# Prediction: the same two electrons on a bond twice as long

When X-rays transfer a wavevector $q$ to two electrons, each electron contributes a wave with its own phase. The drawing places the electrons at fixed points $x_1$ and $x_2$, either side of the bond's midpoint, and shows each contribution as an arrow $e^{-iqx_j}$ of length 1. The square of the distance from the first tail to the last tip is the scattering strength of the pair, with a single electron counting as 1.

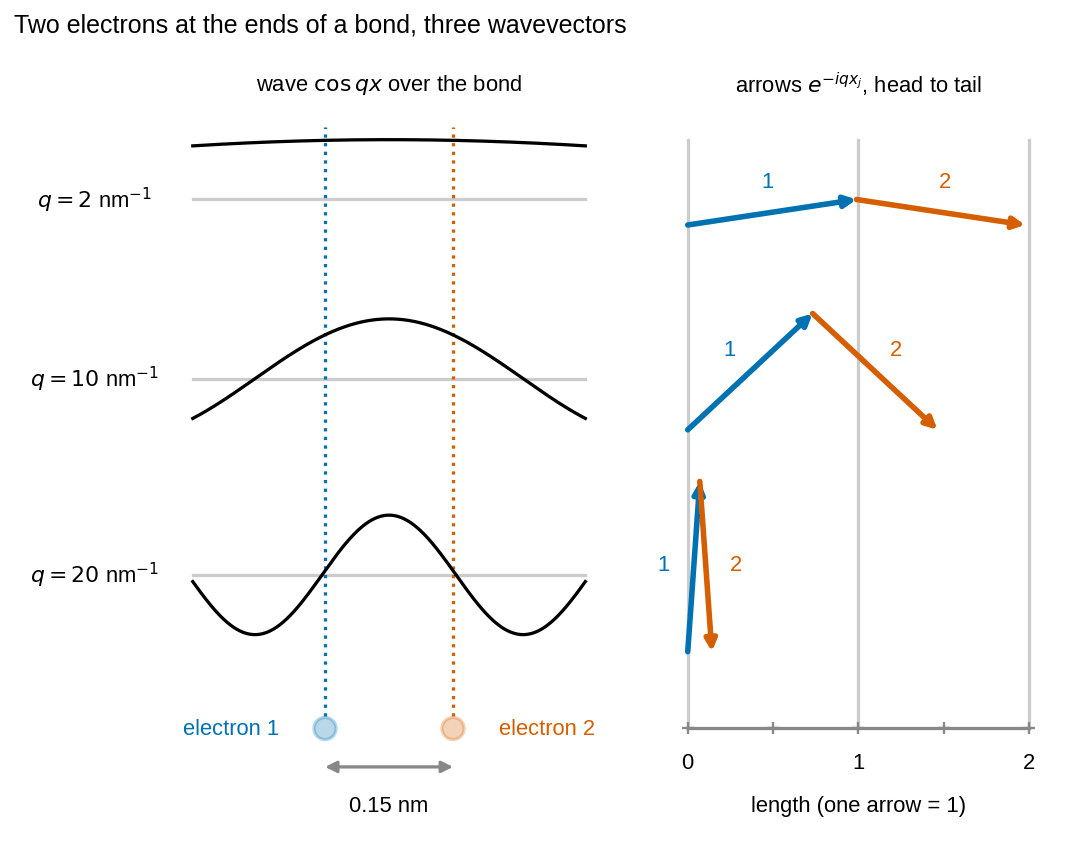

The two panels are linked. Where a dotted line meets a wave, the height above the grey line, as a fraction of the crest height, is the horizontal advance of that electron's arrow. The vertical parts cancel because the electrons sit symmetrically about the crest.

**The change.** Stretch the bond from 0.15 to 0.30 nm, with its midpoint and the three wavevectors kept. The waves stay as they are; each dotted line moves outward to twice its distance from the crest.

**Predicted middle row.** Only the product of $q$ and bond length sets the arrow directions. Doubling the length at $q = 10\ \mathrm{nm^{-1}}$ therefore gives the arrows now drawn for $q = 20\ \mathrm{nm^{-1}}$. To get the new strength, read the final tip of that bottom pair on the length scale and square it. The pair will scatter far more weakly than one electron alone.

**Predicted bottom row.** Follow the bottom wave outward from the crest. The new dotted lines will fall almost on its two troughs, so both arrows will point left, each advancing by nearly $-1$. The row will look almost like the present top row reflected in the vertical line at 0, and the panel will need room on its left. In numbers, the end-to-end distance is

$$2\,|\cos(20\times0.15)| = 1.98,$$

and the strength is $1.98^2\approx3.9$, close to the maximum of 4.

**Predicted top row.** The arrows will tilt twice as steeply as now, but still reach $2\cos(2\times0.15)=1.91$, a strength of about 3.6.

The order of the rows therefore changes. In the present drawing the strength falls steadily from top to bottom. On the longer bond the middle row should be the weakest, and the shortest wave should scatter slightly more strongly than the longest. The electrons will then be nearly one full wavelength apart, which brings them back into step.

These strengths belong to one fixed arrangement. In a real molecule the electrons are spread out, and averaging over their positions would soften both the near-cancellation and the recovery.